THE LEVITT–FREEMAN COMPOSITE INVERSION PULSE AND THE ORDER OF ITS ROTATIONS

Statement

A spin 1/2 starts along +z and is driven on resonance by pulses with a common fractional amplitude error ε. With δ = πε/2, the population left uninverted is

P = sin⁴δ for 90x 180y 90x,
P = sin²δ for a plain 180° pulse.  (1)

The compensation is point-to-point. It serves the passage from +z to −z and does not make the sequence a universal rotation, meaning one compensated for every initial state.

At a resonance offset f, in units of the nominal Rabi frequency, the unsymmetric variant (90° + η)x 180y (90° − η)x leaves

P ≈ (f − η)²  (2)

to second order in ε, f and η, with η in radians. The trim η = f therefore removes the leading effect of a known offset. Multiplying the rotation matrices in reversed order gives the wrong trim η = −f.

Conventions

Sequences are written in time order from left to right, each pulse by its nominal angle and its axis. The pulses are rectangular and contiguous, and relaxation during them is omitted. In the rotating frame and the rotating-wave approximation the Hamiltonian is H = ħΩ·σ/2, with σ the Pauli matrices, and the Bloch vector M = ⟨σ⟩ obeys

dM/dt = Ω × M.  (3)

Here Ω = ω₁(1 + ε, 0, f) for an x pulse and Ω = ω₁(0, 1 + ε, f) for a y pulse, which also fixes the sign of f. A pulse of nominal angle a lasts a/ω₁. It turns M in the right-handed sense about n = Ω/|Ω| through γ = a√[(1 + ε)² + f²]:

M → M cos γ + (n × M) sin γ + n(n·M)(1 − cos γ).  (4)

The matrices of this map, acting on column vectors, are called X(a) and Y(a). The unit vectors are x̂, ŷ and ẑ.

The uninverted population is P = (1 + Mz)/2. For a unit vector Mx² + My² = 4P(1 − P), so near −ẑ one has P ≈ (Mx² + My²)/4. The sign ≈ keeps first order in ε, f and η for vectors and second order for P.

To first order the axes are x̂ + fẑ and ŷ + fẑ, and γ = a(1 + ε). Equation (4) then supplies three rules:

• A quarter turn sends M to n(n·M) + n × M.
• A half turn sends M to 2n(n·M) − M.
• A small additional angle κ adds κ n × M.

A wrong attempt

The following search for the best trim is wrong. It copies the pulses into a matrix product in the order in which they are written:

M = X(π/2 + η) Y(π) X(π/2 − η) ẑ.  (W1, wrong)

Working through the factors from the right gives

ẑ → (f, −1, η − δ) → (−f, −1, δ − η − 2f) → (0, 2f + 2η, −1).

The attempt concludes that

P ≈ (f + η)², so that the best trim is η = −f.  (W2, wrong)

For positive f it would shorten the first pulse and lengthen the last.

The symptom

Take ε = f = 0, and give the first pulse an arbitrary angle a and the last an arbitrary angle b. Since Y(π)X(b) = X(−b)Y(π) and Y(π)ẑ = −ẑ, the ordering of (W1) yields

M = X(a) Y(π) X(b) ẑ = (0, sin(a − b), −cos(a − b)).

Differentiation gives ∂M/∂b = −x̂ × M. Increasing b means letting the last pulse run longer, for which (3) demands ∂M/∂b = +x̂ × M. The calculated spin turns backwards under the last pulse.

The case a = π/2, b = 0 shows the contradiction directly. A 90x pulse takes ẑ to −ŷ, and 180y leaves it there, whereas the formula gives +ŷ.

Two other checks cannot expose the slip. At η = 0 the sequence reads the same in both directions, so both orders give the same matrix. On resonance, both orders give the same P for any η. To see this, let D = diag(−1, −1, 1), the half turn about z. It reverses every axis in the xy-plane, so each resonant pulse matrix R satisfies DRD = Rᵀ. Hence

D R₁R₂R₃ D = (R₃R₂R₁)ᵀ.

The two products thus share their zz element, which is the final Mz. Reproducing (1) says nothing about whether the order is right.

The faulty line

The fault lies in (W1). The rightmost matrix acts first on a column vector, so (W1) describes the sequence (90° − η)x 180y (90° + η)x. The later steps are correct for that other sequence, and the slip amounts to replacing η by −η.

The mended derivation

Each pulse acts on the vector left by its predecessor, so the earliest pulse stands on the right:

M = X(π/2 − η) Y(π) X(π/2 + η) ẑ.  (5)

The first pulse is a quarter turn, giving (f, −1, 0), with an additional angle δ + η:

M₁ ≈ (f, −1, −δ − η).

The second is a half turn with an additional angle 2δ. That angle contributes at second order, because M₁ is antiparallel to the axis at zeroth order:

M₂ ≈ (−f, −1, δ + η − 2f).

The quarter turn of the third pulse gives (0, 2f − δ − η, −1), and its additional angle δ − η adds (0, δ − η, 0):

M ≈ (0, 2f − 2η, −1).  (6)

The amplitude error has cancelled, and P ≈ (Mx² + My²)/4 gives (2). The wrong trim η = −f doubles the transverse remainder of the untrimmed sequence and gives P ≈ 4f² in place of f². With angles a and b at ε = f = 0, the mended order gives M = (0, sin(b − a), −cos(b − a)), which satisfies ∂M/∂b = +x̂ × M.

To prove (1) for arbitrary ε, set f = η = 0 and use the spin propagators. With θ = π/2 + δ they are

Ux = cos(θ/2) − iσx sin(θ/2),
Uy = cos θ − iσy sin θ.

Since σx and σy anticommute, Ux σy Ux = σy. Writing s = sin δ = −cos θ and c = cos δ = sin θ,

U = Ux Uy Ux = Ux² cos θ − iσy sin θ = s² + i s c σx − i c σy.  (7)

The amplitude for remaining in the up state is the diagonal element s², so P = s⁴. The plain pulse is Uy = −s − i c σy, which gives P = s². This proves (1).

Equation (7) also proves the point-to-point character. Its rotation axis lies along (−s, 1, 0), displaced from ŷ by the angle arctan s, which is of first order in ε. The overlap with the ideal propagator U₀ = −iσy is

|Tr(U₀†U)/2|² = cos²δ,

the same as for the plain pulse. A spin starting along +ŷ, which U₀ leaves in place, is found along −ŷ with probability s²c². This error is of second order in ε, whereas the inversion error is of fourth order.

Size of the error in C-13 inversion recovery

Model the C-13 signal of liquid benzene as a single line of uncoupled spins 1/2. The assumed parameters are a longitudinal relaxation time T₁ = 20 s, a nominal Rabi frequency ω₁/2π = 10 kHz, an offset fω₁/2π = 1 kHz and an amplitude error ε = 0.05. All results below belong to this model.

On resonance, (1) would give P = 3.79 × 10⁻⁵ for the composite pulse and P = 0.00616 for the plain one. The assumed offset makes f = 0.10, so the correct trim has a first pulse of 95.7° and a last pulse of 84.3°. The wrong attempt interchanges them.

Measure M in units of the equilibrium magnetization; since (3) is linear, the same matrices apply. Each scan starts from equilibrium, and transverse magnetization is taken to be dephased before detection. After the inversion, dMz/dτ = (1 − Mz)/T₁ gives

Mz(τ) = 1 − 2(1 − P) exp(−τ/T₁).  (8)

The signal vanishes at τ₀ = T₁ ln[2(1 − P)]. Reading the relaxation time as τ₀/ln 2, which presumes complete inversion, incurs the relative error ln(1 − P)/ln 2. The following values use the full matrices (4), without expansion.

Pulse and calculation:  P;  τ₀;  error of the T₁ reading
Plain 180°:  0.0163;  13.53 s;  −2.4 %
Untrimmed, η = 0:  0.00730;  13.72 s;  −1.1 %
η = −f, as wrongly predicted by (W1):  3.65 × 10⁻⁴;  13.86 s;  −0.053 %
η = −f, from (5):  0.0357;  13.14 s;  −5.2 %
η = +f, from (5):  3.65 × 10⁻⁴;  13.86 s;  −0.053 %

The wrong calculation credits η = −f with the performance that belongs to η = +f. The pulse it recommends leaves 98 times the predicted population uninverted, and inverts less well than either the untrimmed sequence or the plain pulse.

The trim η is varied in the figure at fixed ε = 0.05 and f = 0.10, with P computed from the full matrices (4) in both orders and compared with the approximation (2). The correct order (5) has its minimum near η = +f, displaced slightly by the higher-order terms that (2) omits. The wrong order (W1) gives the mirror image about η = 0, so its minimum falls where the true P lies above that of the plain pulse.

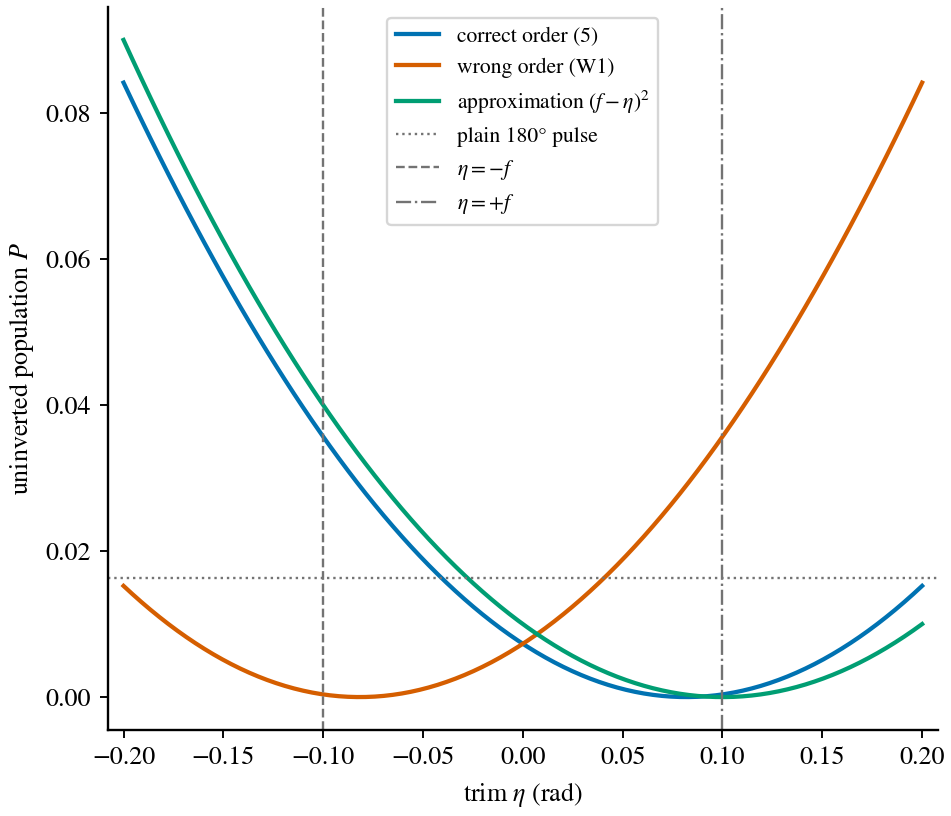

In (8), P sets the amplitude of the exponential and does not enter its rate, so the slope of ln(1 − Mz) against τ remains −1/T₁ for each of these pulses. The error falls on the null-time reading, which returns 18.95 s with the wrong trim and 19.99 s with the correct one, against the assumed 20 s.